# Dunham's constant term and the zero-point energy of a diatomic molecule

**Conventions.** Energies are divided by $hc$ and stated as wavenumbers, measured from the minimum of the potential. The reduced mass is $\mu$, the equilibrium distance is $r_e$, and $\xi=(r-r_e)/r_e$. The potential is the same for all isotopologues and has the expansion

$$V(\xi)=a_0\xi^2\,(1+a_1\xi+a_2\xi^2+\dots).$$

The levels are written as Dunham's series

$$E(v,J)=\sum_{k,l}Y_{kl}\,(v+\tfrac12)^k\,[J(J+1)]^l .$$

The coordinate $\xi$ is taken to run over the whole real line. The constants $\omega_e$ and $B_e$ denote the harmonic wavenumber and the equilibrium rotational constant of the potential. The constants $\omega_ex_e$ and $\alpha_e$ denote the leading parts of $-Y_{20}$ and $-Y_{11}$.

## Problem 1. The small parameter

Write the radial equation in $\xi$, express $a_0$ through $\omega_e$ and $B_e$, and find the parameter that orders the anharmonic terms.

**Solution.** For the radial function $u=r\psi$ the kinetic energy is $-(\hbar^2/2\mu)\,d^2/dr^2$. With $r=r_e(1+\xi)$ and

$$B_e=\frac{\hbar^2}{2\mu r_e^2\,hc},$$

the Hamiltonian in wavenumbers is

$$H=-B_e\frac{d^2}{d\xi^2}+V(\xi)+\frac{B_eJ(J+1)}{(1+\xi)^2}.$$

Set $\xi=\kappa q$. The harmonic part at $J=0$ becomes

$$-\frac{B_e}{\kappa^2}\frac{d^2}{dq^2}+a_0\kappa^2q^2 .$$

It equals $\tfrac12\omega_e(-d^2/dq^2+q^2)$, with levels $\omega_e(v+\tfrac12)$, if

$$\kappa^2=\frac{2B_e}{\omega_e},\qquad a_0=\frac{\omega_e^2}{4B_e}.$$

The cubic and quartic terms are then

$$V_3=g\,q^3,\quad g=\tfrac12\omega_ea_1\kappa,\qquad V_4=\tfrac12\omega_ea_2\kappa^2q^4=B_ea_2\,q^4 .$$

Each further power of $\xi$ brings one more factor $\kappa$. The first-order energy of $V_3$ vanishes by parity. Through order $\kappa^2$ the levels at $J=0$ therefore need $V_4$ in first order and $V_3$ in second order. The $\xi^5$ term has no first-order energy, and its cross term with $V_3$ is of order $\kappa^4$. The $\xi^6$ term also starts at $\kappa^4$.

## Problem 2. The quartic term in first order

Show that $\langle v|q^4|v\rangle=\tfrac32(v+\tfrac12)^2+\tfrac38$, and give the energy of $V_4$.

**Solution.** With ladder operators, $q=(a+a^\dagger)/\sqrt2$. Applying $q$ twice gives

$$q^2|v\rangle=\tfrac12\Big[\sqrt{(v+1)(v+2)}\,|v+2\rangle+(2v+1)|v\rangle+\sqrt{v(v-1)}\,|v-2\rangle\Big].$$

The squared norm of this vector is the required element:

$$\langle v|q^4|v\rangle=\tfrac14\big[(v+1)(v+2)+(2v+1)^2+v(v-1)\big]=\tfrac34(2v^2+2v+1).$$

Since $v^2+v=(v+\tfrac12)^2-\tfrac14$, this is $\tfrac32(v+\tfrac12)^2+\tfrac38$. Hence

$$E_4=B_ea_2\Big[\tfrac32(v+\tfrac12)^2+\tfrac38\Big].$$

The bracket does not vanish at $v=-\tfrac12$. The quartic term thus contributes to $Y_{00}$ as well as to $Y_{20}$.

## Problem 3. The cubic term in second order

Calculate the second-order energy of $V_3$.

**Solution.** Three ladder operators can raise $v$ by three in one way. They can raise it by one in three orderings, whose factors add up to $\sqrt{v+1}\,[(v+2)+(v+1)+v]$. Therefore

$$\langle v+3|q^3|v\rangle^2=\tfrac18(v+1)(v+2)(v+3),\qquad \langle v+1|q^3|v\rangle^2=\tfrac98(v+1)^3 .$$

The downward elements follow by symmetry:

$$\langle v-3|q^3|v\rangle^2=\tfrac18v(v-1)(v-2),\qquad \langle v-1|q^3|v\rangle^2=\tfrac98v^3 .$$

The energy denominators are $-3\omega_e$, $-\omega_e$, $+3\omega_e$ and $+\omega_e$ in the order listed. The two steps by three give

$$\frac{v(v-1)(v-2)-(v+1)(v+2)(v+3)}{24}=-\frac{3v^2+3v+2}{8},$$

and the two steps by one give

$$\tfrac98\big[v^3-(v+1)^3\big]=-\frac{27v^2+27v+9}{8}.$$

Their sum, multiplied by $g^2/\omega_e$, is

$$E_3=-\frac{g^2}{\omega_e}\,\frac{30v^2+30v+11}{8}=-\frac{g^2}{\omega_e}\Big[\tfrac{15}{4}(v+\tfrac12)^2+\tfrac7{16}\Big].$$

From Problem 1, $g^2/\omega_e=\tfrac14\omega_ea_1^2\kappa^2=\tfrac12B_ea_1^2$. Thus

$$E_3=-B_ea_1^2\Big[\tfrac{15}{8}(v+\tfrac12)^2+\tfrac7{32}\Big].$$

## Problem 4. The constant term

Read off $Y_{00}$ and $\omega_ex_e$. Write the zero-point energy, and show why vibrational transition wavenumbers do not contain $Y_{00}$.

**Solution.** The sum $\omega_e(v+\tfrac12)+E_3+E_4$ is a quadratic polynomial in $v+\tfrac12$. Its constant part is

$$\boxed{Y_{00}=\frac{B_e}{8}\Big(3a_2-\frac{7a_1^2}{4}\Big)}$$

and its quadratic part gives

$$\omega_ex_e=-Y_{20}=\frac{3B_e}{2}\Big(\frac{5a_1^2}{4}-a_2\Big).$$

Through order $\kappa^2$ relative to $\omega_e$, the level $v=0$, $J=0$ lies at

$$E_0=\frac{\omega_e}{2}-\frac{\omega_ex_e}{4}+Y_{00}.$$

A vibrational transition measures $E(v',0)-E(v,0)$, in which a term independent of $v$ cancels. The zero-point energy is a distance from the potential minimum, so there the term remains. To find it from spectroscopic constants, $a_1$ and $a_2$ must be expressed through them. The constant $\omega_ex_e$ supplies one relation, and the rotational levels supply the second.

## Problem 5. Vibration-rotation coupling

Show that $\alpha_e=-6B_e^2(1+a_1)/\omega_e$ in leading order.

**Solution.** By first-order perturbation theory, the coefficient of $J(J+1)$ in the energy is

$$B_v=B_e\Big\langle\frac1{(1+\xi)^2}\Big\rangle=B_e\big(1-2\langle\xi\rangle+3\langle\xi^2\rangle-\dots\big),$$

with the average taken in the vibrational state at $J=0$. The harmonic state gives

$$\langle\xi^2\rangle=\kappa^2(v+\tfrac12)=\frac{2B_e}{\omega_e}(v+\tfrac12).$$

In a bound stationary state the mean force vanishes, $\langle dV/d\xi\rangle=0$. With the expansion of $V$ this reads

$$2\langle\xi\rangle+3a_1\langle\xi^2\rangle+4a_2\langle\xi^3\rangle+\dots=0 .$$

The average $\langle\xi^3\rangle$ is zero in the harmonic state and becomes nonzero through $V_3$, so it is of order $\kappa^4$. In order $\kappa^2$,

$$\langle\xi\rangle=-\tfrac32a_1\langle\xi^2\rangle .$$

Insertion gives

$$B_v=B_e\big[1+3(1+a_1)\langle\xi^2\rangle\big]=B_e+\frac{6B_e^2}{\omega_e}(1+a_1)(v+\tfrac12).$$

Comparison with $B_v=B_e-\alpha_e(v+\tfrac12)$ yields the stated result. A positive $\alpha_e$ therefore requires $a_1<-1$: the cubic term must lengthen the mean distance enough to outweigh the positive contribution of $3\langle\xi^2\rangle$.

## Problem 6. $Y_{00}$ from spectroscopic constants

Eliminate $a_1$ and $a_2$ from $Y_{00}$.

**Solution.** Problems 4 and 5 give

$$a_1=-1-\frac{\alpha_e\omega_e}{6B_e^2},\qquad a_2=\frac{5a_1^2}{4}-\frac{2\omega_ex_e}{3B_e}.$$

Insert $a_2$ first:

$$Y_{00}=\frac{B_e}{8}\Big(\frac{15a_1^2}{4}-\frac{2\omega_ex_e}{B_e}-\frac{7a_1^2}{4}\Big)=\frac{B_ea_1^2-\omega_ex_e}{4}.$$

Then expand the square of $a_1$:

$$\boxed{Y_{00}=\frac{B_e}{4}+\frac{\alpha_e\omega_e}{12B_e}+\frac{(\alpha_e\omega_e)^2}{144B_e^3}-\frac{\omega_ex_e}{4}}$$

With this the zero-point energy takes the form

$$E_0=\frac{\omega_e}{2}-\frac{\omega_ex_e}{2}+\frac{B_ea_1^2}{4}.$$

The coefficient of $\omega_ex_e$ is now $-\tfrac12$. One half of it comes from $Y_{20}/4$ and the other half from $Y_{00}$.

## Problem 7. The Morse potential

Take $V=D(1-e^{-\beta\xi})^2$ with $\beta>0$ and $D>\beta^2B_e/4$. Show that $Y_{00}=0$, and confirm the zero-point energy without perturbation theory.

**Solution.** The expansion

$$(1-e^{-\beta\xi})^2=\beta^2\xi^2\Big(1-\beta\xi+\tfrac7{12}\beta^2\xi^2-\dots\Big)$$

gives $a_0=D\beta^2$, $a_1=-\beta$ and $a_2=\tfrac7{12}\beta^2$. Hence $3a_2=\tfrac74a_1^2$, and $Y_{00}$ vanishes. Problem 4 also gives $\omega_ex_e=B_e\beta^2$.

For the independent check, define

$$W(\xi)=\sqrt D\,(1-e^{-\beta\xi})-\tfrac12\beta\sqrt{B_e}.$$

Multiplying out, the terms linear in $e^{-\beta\xi}$ that do not belong to $V$ cancel, and

$$W^2-\sqrt{B_e}\,\frac{dW}{d\xi}=V-\beta\sqrt{B_eD}+\tfrac14\beta^2B_e .$$

The function defined by $\psi_0'=-W\psi_0/\sqrt{B_e}$ satisfies

$$B_e\psi_0''=\Big(W^2-\sqrt{B_e}\,\frac{dW}{d\xi}\Big)\psi_0 .$$

It is therefore an eigenfunction of $-B_e\,d^2/d\xi^2+V$ with the eigenvalue

$$E_0=\beta\sqrt{B_eD}-\tfrac14\beta^2B_e .$$

It has no node. It decays on both sides, because $W$ tends to a positive constant for $\xi\to\infty$ under the stated condition on $D$, and to $-\infty$ for $\xi\to-\infty$. It is thus the ground state. From $D\beta^2=\omega_e^2/(4B_e)$ follows $\beta\sqrt{B_eD}=\omega_e/2$, so

$$E_0=\frac{\omega_e}{2}-\frac{\omega_ex_e}{4},$$

with no constant left over.

The Morse potential also fixes the coupling constant. With $a_1=-\sqrt{\omega_ex_e/B_e}$, Problem 5 gives

$$\alpha_e^{\rm Morse}=\frac{6B_e^2}{\omega_e}\Big(\sqrt{\frac{\omega_ex_e}{B_e}}-1\Big).$$

For a potential with $a_1<0$, the form $Y_{00}=\tfrac14(B_ea_1^2-\omega_ex_e)$ shows that $Y_{00}$ is positive when $\alpha_e$ exceeds this value and negative when it falls below.

## Problem 8. Isotopic scaling

How do the constants, $Y_{00}$ and $E_0$ change when $\mu$ changes and the potential does not?

**Solution.** The quantities $r_e$, $a_0$, $a_1$ and $a_2$ belong to the potential and stay fixed. Let $\rho=\sqrt{\mu/\mu'}$, where the prime marks the new isotopologue. Then

$$B_e'=\rho^2B_e,\qquad \omega_e'=\sqrt{4a_0B_e'}=\rho\,\omega_e .$$

The formulas of Problems 4 and 5 give

$$\omega_ex_e'=\rho^2\omega_ex_e,\qquad \alpha_e'=\rho^3\alpha_e,\qquad Y_{00}'=\rho^2Y_{00}.$$

The zero-point energy has two parts that scale differently:

$$E_0'=\rho\,\frac{\omega_e}{2}+\rho^2\Big(Y_{00}-\frac{\omega_ex_e}{4}\Big).$$

## Problem 9. Zero-point energies of H₂, HD and D₂ in a model potential

A model potential for the hydrogen molecule is defined by assumed constants of its lightest isotopologue H₂: $\omega_e=$ 4400 cm⁻¹, $B_e=$ 60 cm⁻¹, $\alpha_e=$ 3 cm⁻¹ and $\omega_ex_e=$ 120 cm⁻¹. The given atomic masses are 1.007825 amu for H and 2.014102 amu for D, and the reduced masses are formed from them. All results below are those of the model.

(a) Find $a_1$, $a_2$ and the four parts of $Y_{00}$ for H₂.
(b) Find the zero-point energies of H₂, HD and D₂.
(c) Find the change of zero-point energy in H₂ + D₂ → 2 HD, and the part that $Y_{00}$ plays in it.

**Solution (a).** Problem 6 gives $a_1=$ −1.61 and $a_2=$ 1.91. The parts of $Y_{00}$ are:

| Term | Value / cm⁻¹ |
|---|---|
| $B_e/4$ | 15.00 |
| $\alpha_e\omega_e/(12B_e)$ | 18.33 |
| $(\alpha_e\omega_e)^2/(144B_e^3)$ | 5.60 |
| $-\omega_ex_e/4$ | -30.00 |
| Sum $Y_{00}$ | 8.94 |

The sum is positive. This agrees with the criterion of Problem 7: a Morse potential with the same $\omega_e$, $B_e$ and $\omega_ex_e$ would have $\alpha_e=$ 2.03 cm⁻¹, which is below the assumed value.

How do the sign and size of $Y_{00}$ depend on the vibration-rotation coupling? The plot shows $Y_{00}$ of H₂ against $\alpha_e$, with $\omega_e=$ 4400 cm⁻¹, $B_e=$ 60 cm⁻¹ and $\omega_ex_e=$ 120 cm⁻¹ held fixed. The curve rises with $\alpha_e$ and passes through zero at the Morse value, so that $Y_{00}$ is negative to the left of it and positive to the right.

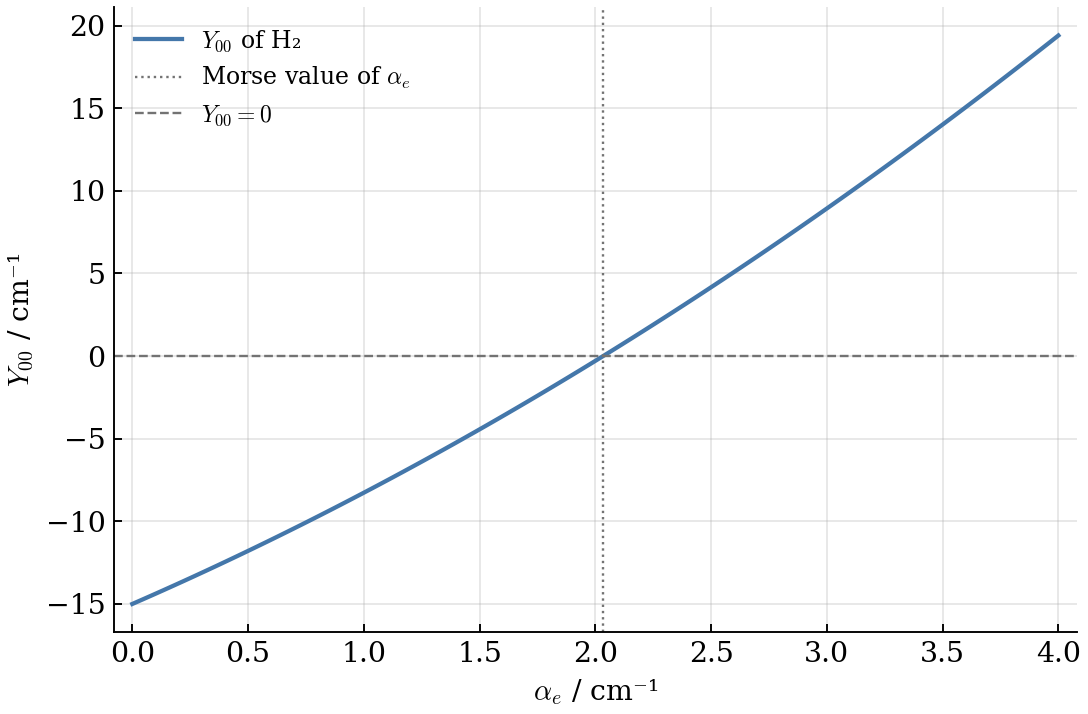

**Solution (b).** The scaling factors relative to H₂ are $\rho=$ 0.86614 for HD and $\rho=$ 0.70738 for D₂. The constants scale as in Problem 8:

| Quantity / cm⁻¹ | H₂ | HD | D₂ |
|---|---|---|---|
| $\omega_e$ | 4400.0 | 3811.0 | 3112.5 |
| $B_e$ | 60.00 | 45.01 | 30.02 |
| $\alpha_e$ | 3.000 | 1.949 | 1.062 |
| $\omega_ex_e$ | 120.00 | 90.02 | 60.05 |
| $\omega_e/2-\omega_ex_e/4$ | 2170.0 | 1883.0 | 1541.2 |
| $Y_{00}$ | 8.94 | 6.70 | 4.47 |
| $E_0$ | 2178.9 | 1889.7 | 1545.7 |

As energies, the three values of $E_0$ are 270.2 meV, 234.3 meV and 191.6 meV.

All three isotopologues share the potential minimum and the dissociation limit. The dissociation energy from the ground level is therefore larger for D₂ than for H₂ by the difference of their zero-point energies, 633.2 cm⁻¹. Leaving out $Y_{00}$ would make this difference too small by 4.46 cm⁻¹.

**Solution (c).** The change is $\Delta E_0=2E_0(\mathrm{HD})-E_0(\mathrm{H_2})-E_0(\mathrm{D_2})$. The inverse reduced masses obey

$$\frac{2}{\mu_{\rm HD}}=\frac2{m_{\rm H}}+\frac2{m_{\rm D}}=\frac1{\mu_{\rm H_2}}+\frac1{\mu_{\rm D_2}} .$$

Every contribution proportional to $1/\mu$ therefore cancels in $\Delta E_0$. This removes both $Y_{00}$ and $\omega_ex_e/4$, and what remains is

$$\Delta E_0=\omega_e(\mathrm{HD})-\tfrac12\big[\omega_e(\mathrm{H_2})+\omega_e(\mathrm{D_2})\big].$$

The value is 54.8 cm⁻¹. It is positive because $\omega_e$ is proportional to the square root of $1/\mu$, a concave function, and $1/\mu_{\rm HD}$ is the mean of the other two inverse masses.

Through the order used here, $Y_{00}$ thus shifts each zero-point energy and the difference between H₂ and D₂, while it drops out of the exchange reaction.